\section*{The wrong attempt}

\textbf{Lecturer.} Your calculation of the lowest $\sigma$ state of one electron bound to a proton and a $\mathrm{B}^{5+}$ nucleus is wrong, and so is the energy it ends with. State your conventions and go through it unchanged, so that we can locate the faulty line.

\textbf{Student.} I use atomic units, with lengths in $a_0$ and energies in $E_h$. The electron is nonrelativistic, and the nuclei are fixed point charges $Z_1=1$ and $Z_2=5$ a distance $R$ apart. The energy $E<0$ leaves out the nuclear repulsion. With $r_1$ and $r_2$ the distances from the electron to the nuclei, the coordinates are $\xi=(r_1+r_2)/R$, $\eta=(r_1-r_2)/R$ and the azimuth $\varphi$, so the boron nucleus sits at $\xi=1$, $\eta=+1$. I write $\psi=X(\xi)Y(\eta)e^{\pm im\varphi}$ with integer $m\ge0$, and define
\begin{equation}
p=R\sqrt{-E/2},\qquad a=R(Z_1+Z_2),\qquad b=R(Z_2-Z_1).
\end{equation}
Multiply $\nabla^2\psi+2(E+Z_1/r_1+Z_2/r_2)\psi=0$ by $R^2(\xi^2-\eta^2)/4$. The energy term becomes $-p^2(\xi^2-1)-p^2(1-\eta^2)$ and the Coulomb terms become $a\xi+b\eta$. With a separation constant $\lambda$,
\begin{equation}\label{eq:rad}
\frac{d}{d\xi}\left[(\xi^2-1)\frac{dX}{d\xi}\right]+\left[-\lambda-p^2(\xi^2-1)+a\xi-\frac{m^2}{\xi^2-1}\right]X=0,
\end{equation}
\begin{equation}\label{eq:ang}
\frac{d}{d\eta}\left[(1-\eta^2)\frac{dY}{d\eta}\right]+\left[\lambda-p^2(1-\eta^2)+b\eta-\frac{m^2}{1-\eta^2}\right]Y=0.
\end{equation}
Both functions are bounded, and $X$ decays at infinity. The lowest $\sigma$ state has $m=0$ and no nodes, so by Sturm--Liouville theory $\lambda$ is the highest eigenvalue of \eqref{eq:rad} and the lowest of \eqref{eq:ang}. The value of $p$ at which these two coincide gives $E=-2p^2/R^2$.

\textbf{Lecturer.} How do you find the radial eigenvalue?

\textbf{Student.} For $m=0$ I put $x=2p(\xi-1)$, $s=a/(2p)-1$ and $X=e^{-x/2}g(x)$, which gives
\begin{equation}
(x+4p)\left[xg''+(1-x)g'\right]+xg'+\left[s(x+2p)-\lambda\right]g=0.
\end{equation}
I expand $g=\sum_{n\ge0}g_nL_n(x)$ in Laguerre polynomials. The square bracket turns $L_n$ into $-nL_n$, while $xL_n'=n(L_n-L_{n-1})$ and $xL_n=(2n+1)L_n-(n+1)L_{n+1}-nL_{n-1}$. Hence
\begin{equation}\label{eq:radrec}
\begin{split}
&(n+1)(n-s)g_{n+1}+\left[s(2n+1+2p)-2n(n+2p)-\lambda\right]g_n\\
&\qquad+n(n-1-s)g_{n-1}=0,
\end{split}
\end{equation}
a symmetric tridiagonal eigenvalue problem for $\lambda$.

\textbf{Lecturer.} That part is sound. Now the angular function.

\textbf{Student.} At $p=b=0$ the solutions of \eqref{eq:ang} are the associated Legendre functions, with $\lambda=l(l+1)$. So I expand in them directly, with no prefactor:
\begin{equation}\label{eq:bare}
Y=\sum_{l\ge m}d_lP_l^m(\eta).
\end{equation}
Functions and coefficients with $l<m$ are zero. Multiplication by $\eta$ acts as
\begin{equation}\label{eq:eta}
\eta P_l^m=u_{l+1}P_{l+1}^m+v_{l-1}P_{l-1}^m,\qquad u_l=\frac{l-m}{2l-1},\qquad v_l=\frac{l+m+1}{2l+3}.
\end{equation}
I apply this once for $b\eta$ and twice for $p^2\eta^2$. With $w_l=u_lv_{l-1}+v_lu_{l+1}$, the coefficient of $P_l^m$ is
\begin{equation}\label{eq:five}
\begin{split}
&p^2u_lu_{l-1}d_{l-2}+bu_ld_{l-1}+\left[\lambda-l(l+1)-p^2(1-w_l)\right]d_l\\
&\qquad+bv_ld_{l+1}+p^2v_lv_{l+1}d_{l+2}=0.
\end{split}
\end{equation}
That has five terms, and I want three for a continued fraction. The outer two carry $p^2$ where their neighbours carry $b$, so I drop them and call the resulting eigenvalue $\lambda_{\mathrm w}$:
\begin{equation}\label{eq:bad}
bu_ld_{l-1}+\left[\lambda_{\mathrm w}-l(l+1)-p^2(1-w_l)\right]d_l+bv_ld_{l+1}=0\qquad\text{(wrong)}.
\end{equation}
For $m=0$, eliminating the ratios $d_l/d_{l-1}$ gives
\begin{equation}\label{eq:badcf}
\lambda_{\mathrm w}=\frac{2p^2}{3}-\cfrac{b^2/3}{2+\frac{2}{5}p^2-\lambda_{\mathrm w}-\cfrac{4b^2/15}{6+\frac{10}{21}p^2-\lambda_{\mathrm w}-\cdots}}\qquad\text{(wrong)}.
\end{equation}
At small $R$ both $p$ and $b$ are of order $R$, and iteration yields
\begin{equation}\label{eq:badser}
\lambda_{\mathrm w}=\frac{2p^2}{3}-\frac{b^2}{6}+\frac{11b^4}{1080}-\frac{b^2p^2}{45}+O(R^6)\qquad\text{(wrong)}.
\end{equation}
Matching \eqref{eq:bad} to \eqref{eq:radrec} at $R=1.0$, with twelve functions in each expansion, I obtain the energy you call wrong, $E_{\mathrm w}=-11.520$.

\section*{The symptom}

\textbf{Lecturer.} Take the $1s$ orbital of $\mathrm{B}^{4+}$ as a trial function. Without the proton its energy is $-Z_2^2/2=-25/2$. The proton adds the expectation value of $-Z_1/r_1$, which is negative, so the variational principle requires
\begin{equation}\label{eq:bound}
E<-\frac{25}{2}
\end{equation}
at every $R$. Your energy lies $0.980\,E_h$ above that bound. You have added an attractive potential and raised the ground state.

\textbf{Student.} A truncated basis can put an energy too high. Perhaps twelve functions are too few.

\textbf{Lecturer.} With twenty in each expansion, at your value of $p$, the radial and angular eigenvalues still agree to within one part in $10^5$. The length of the expansions is not the cause.

\textbf{Student.} The energy comes from two equations, though. Why blame the angular one?

\textbf{Lecturer.} Because it can be tested alone. Set $Z_1=0$ and keep the coordinates. The ground state is then $e^{-Z_2r_2}=e^{-p\xi}e^{p\eta}$, with $p=Z_2R/2$ and $b=2p$. Substituting $Y=e^{p\eta}$ and $m=0$ into the left side of \eqref{eq:ang} leaves
\begin{equation}
\left[\lambda+(b-2p)\eta\right]e^{p\eta}.
\end{equation}
This vanishes for $b=2p$ and $\lambda=0$. Since $e^{p\eta}$ has no node, the lowest eigenvalue is zero along the whole line $b=2p$. On that line your series \eqref{eq:badser} gives $2p^4/27+O(p^6)$, and for $Z_2=5$ and $R=1.0$ your fraction \eqref{eq:badcf} gives $0.990$. The radial recurrence played no part in this failure.

\section*{The faulty line}

\textbf{Student.} But the $P_l^m$ are complete. How can it be a mistake to expand in them?

\textbf{Lecturer.} The expansion \eqref{eq:bare} is legitimate, and \eqref{eq:five} is correct. The first false equation is \eqref{eq:bad}, where you treat that expansion as if it obeyed a three-term recurrence. You omitted the exponential prefactor that removes $p^2\eta^2$ from the differential equation, and so that term couples $l$ to $l\pm2$. If $b=0$, the couplings to $l\pm1$ vanish, and \eqref{eq:five} splits into an even and an odd chain of three terms each. For the proton and boron, $b=4R$, so the chains are joined and all five terms remain.

\textbf{Student.} I still say the outer terms are of higher order. They carry $p^2$, and the ones I kept carry $b$.

\textbf{Lecturer.} You compared the coefficients and forgot what they multiply. Take $m=0$ and $d_0=1$. The row $l=1$ gives $d_1=b/2+O(R^3)$, and the row $l=2$ reads
\begin{equation}
\frac{2}{3}p^2d_0+\frac{2}{3}bd_1-6d_2=O(R^4),\qquad\text{so}\qquad d_2=\frac{b^2+2p^2}{18}+O(R^4).
\end{equation}
The term you dropped, $\frac23p^2d_0$, is of the same order as the term you kept, $\frac23bd_1$. Your $d_2$ is $b^2/18$, which is wrong at its leading order. At $b=2p$ it equals $2p^2/9$, whereas the coefficient of $P_2$ in $e^{p\eta}$ begins with $p^2/3$.

\section*{The mended derivation}

\textbf{Lecturer.} Put $Y=e^{-p\eta}f(\eta)$. Then $Y'=e^{-p\eta}(f'-pf)$ and $Y''=e^{-p\eta}(f''-2pf'+p^2f)$. The last term contributes $+p^2(1-\eta^2)f$ to \eqref{eq:ang} and cancels the quadratic term there, leaving
\begin{equation}\label{eq:f}
\left[(1-\eta^2)f'\right]'-\frac{m^2}{1-\eta^2}f+\lambda f-2p(1-\eta^2)f'+(b+2p)\eta f=0.
\end{equation}

\textbf{Student.} You have traded one $\eta^2$ for another. There is still a factor $1-\eta^2$ in front of $f'$.

\textbf{Lecturer.} Combined with the derivative, it shifts $l$ by one step:
\begin{equation}
(1-\eta^2)\frac{dP_l^m}{d\eta}=(l+1)v_{l-1}P_{l-1}^m-l\,u_{l+1}P_{l+1}^m.
\end{equation}
Together with \eqref{eq:eta}, this shows that the last two terms of \eqref{eq:f} turn $P_l^m$ into
\begin{equation}
u_{l+1}\left[b+2p(l+1)\right]P_{l+1}^m+v_{l-1}(b-2pl)P_{l-1}^m,
\end{equation}
while the first three multiply it by $\lambda-l(l+1)$. Now insert the Baber--Hass\'e expansion
\begin{equation}\label{eq:bh}
Y=e^{-p\eta}\sum_{l\ge m}c_lP_l^m(\eta)
\end{equation}
and collect the coefficient of $P_l^m$:
\begin{equation}\label{eq:three}
\begin{split}
&\frac{(l+m+1)\left[b-2p(l+1)\right]}{2l+3}\,c_{l+1}+\left[\lambda-l(l+1)\right]c_l\\
&\qquad+\frac{(l-m)(b+2pl)}{2l-1}\,c_{l-1}=0.
\end{split}
\end{equation}
There are three terms, and nothing has been discarded.

\textbf{Student.} Starting from $c_{m-1}=0$, I can solve that for any $\lambda$. What selects the eigenvalues?

\textbf{Lecturer.} Convergence. At large $l$ the recurrence has a solution with $c_l/c_{l-1}\simeq p/l$ and another with $c_l/c_{l-1}\simeq-l/p$. The second makes the series diverge, so we need the first, the minimal solution. Pincherle's theorem gives its ratios as a continued fraction, provided the off-diagonal coefficients do not vanish. For our state they do not, because \eqref{eq:bound} implies $2p>5R>b>0$. The fraction is generated by
\begin{equation}
\frac{c_l}{c_{l-1}}=\frac{u_l(b+2pl)}{l(l+1)-\lambda-v_l\left[b-2p(l+1)\right]c_{l+1}/c_l},
\end{equation}
and its numerators are the products
\begin{equation}
\kappa_l=u_lv_{l-1}(b+2pl)(b-2pl)=\frac{(l^2-m^2)(b^2-4p^2l^2)}{4l^2-1}.
\end{equation}
For $m=0$ the row $l=0$ reads $\lambda=-\frac13(b-2p)c_1/c_0$, and so
\begin{equation}\label{eq:cf}
\lambda=-\cfrac{\kappa_1}{2-\lambda-\cfrac{\kappa_2}{6-\lambda-\cfrac{\kappa_3}{12-\lambda-\cdots}}}.
\end{equation}

\textbf{Student.} Your test solution was $e^{+p\eta}$, yet you extract $e^{-p\eta}$. Is that not the wrong sign?

\textbf{Lecturer.} Equation \eqref{eq:ang} is unchanged by $p\to-p$, and so is every $\kappa_l$. Either sign therefore gives the same eigenvalues, with different coefficients $c_l$. As for the test, at $b=2p$ the row $l=0$ of \eqref{eq:three} becomes $\lambda c_0=0$, which gives $\lambda=0$ at every $R$.

For small $R$, use $\kappa_1=(b^2-4p^2)/3$ and $\kappa_2=4(b^2-16p^2)/15$, both of order $R^2$. Iterating \eqref{eq:cf} gives $\lambda=-\kappa_1/2+\kappa_1^2/8-\kappa_1\kappa_2/24+O(R^6)$, that is,
\begin{equation}\label{eq:ser}
\lambda=\frac{2p^2}{3}-\frac{b^2}{6}+\frac{(b^2-4p^2)(11b^2+4p^2)}{1080}+O(R^6).
\end{equation}
Each of the two orders displayed vanishes at $b=2p$.

\section*{The size of the error}

\textbf{Student.} Then my leading result, $2p^2/3-b^2/6$, was right after all.

\textbf{Lecturer.} It was, because $d_2$ first affects $\lambda$ at fourth order. A check of the leading term therefore cannot detect the slip. Subtracting \eqref{eq:ser} from \eqref{eq:badser} at the same $p$ and $b$ gives
\begin{equation}\label{eq:err}
\lambda_{\mathrm w}-\lambda=\Delta_4+O(R^6),\qquad\Delta_4=\frac{2p^2(b^2+p^2)}{135}.
\end{equation}
As $R\to0$ our two nuclei merge into a charge of 6, so $E\to-18$ and $p\simeq3R$, while $b=4R$. Then $\lambda\simeq\frac{10}{3}R^2$ and $\Delta_4\simeq\frac{10}{3}R^4$, so the relative error in $\lambda$ begins as $R^2$.

At finite $R$ we match \eqref{eq:cf} to \eqref{eq:radrec}, again with twelve functions in each expansion, to obtain $p$, $\lambda$ and $E$. In the table, $\lambda_{\mathrm w}$ and $\Delta_4$ are evaluated at that correct $p$, whereas $E_{\mathrm w}$ comes from your own matching of \eqref{eq:bad} to \eqref{eq:radrec}. All entries except the last column are in atomic units.

\begin{center}
\begin{tabular}{ccccccccc}
\hline
$R$ & $p$ & $\lambda$ & $\lambda_{\mathrm w}$ & $\lambda_{\mathrm w}-\lambda$ & $\Delta_4$ & $E$ & $E_{\mathrm w}$ & $E_{\mathrm w}-E$ (eV)\\
\hline
$0.2$ & $0.5718$ & $0.1063$ & $0.1109$ & $0.0045$ & $0.0047$ & $-16.348$ & $-16.292$ & $1.52$\\
$0.5$ & $1.3463$ & $0.4235$ & $0.5447$ & $0.1211$ & $0.1561$ & $-14.499$ & $-13.922$ & $15.7$\\
$1.0$ & $2.5985$ & $0.9596$ & $1.9744$ & $1.0148$ & $2.2759$ & $-13.504$ & $-11.520$ & $54.0$\\
\hline
\end{tabular}
\end{center}

At the smallest separation $\Delta_4$ reproduces the error in $\lambda$ to within a tenth; at the largest it overestimates it. Your energy is too high in all three rows, although in the first two it still satisfies \eqref{eq:bound}.

At which separations does the variational bound expose your slip? The plot shows $E$ and $E_{\mathrm w}$ against $R$ for $Z_1=1$ and $Z_2=5$, with the tabulated values marked: the two nearly coincide at small $R$ and draw apart as $R$ grows. The mended energy stays below $-25/2$ throughout, whereas yours crosses that line between $R=0.5$ and $R=1.0$, so at shorter distances it is wrong and yet passes the test.

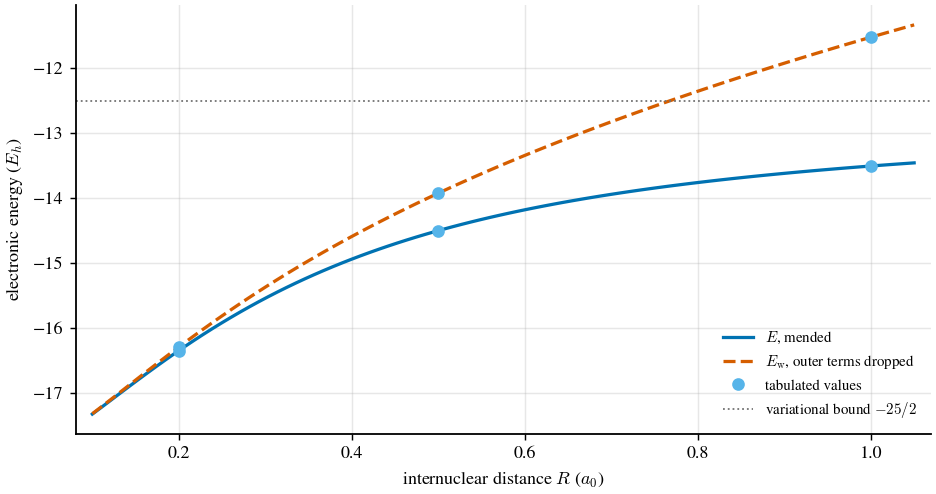

\textbf{Student.} And if I had kept all five terms and diagonalised the matrix?

\textbf{Lecturer.} You would have had the right answer. At $R=1.0$ and the tabulated $p$, the lowest eigenvalue of \eqref{eq:five} is $0.95958$, and the Baber--Hass\'e fraction \eqref{eq:cf} gives $0.95958$. Omitting the prefactor and then keeping three terms makes $\lambda$ too large there by 106 percent, and it puts the energy too high by 54.0 eV. The mended energy, $E=-13.504\,E_h$, lies below $-25/2$, as the variational principle requires.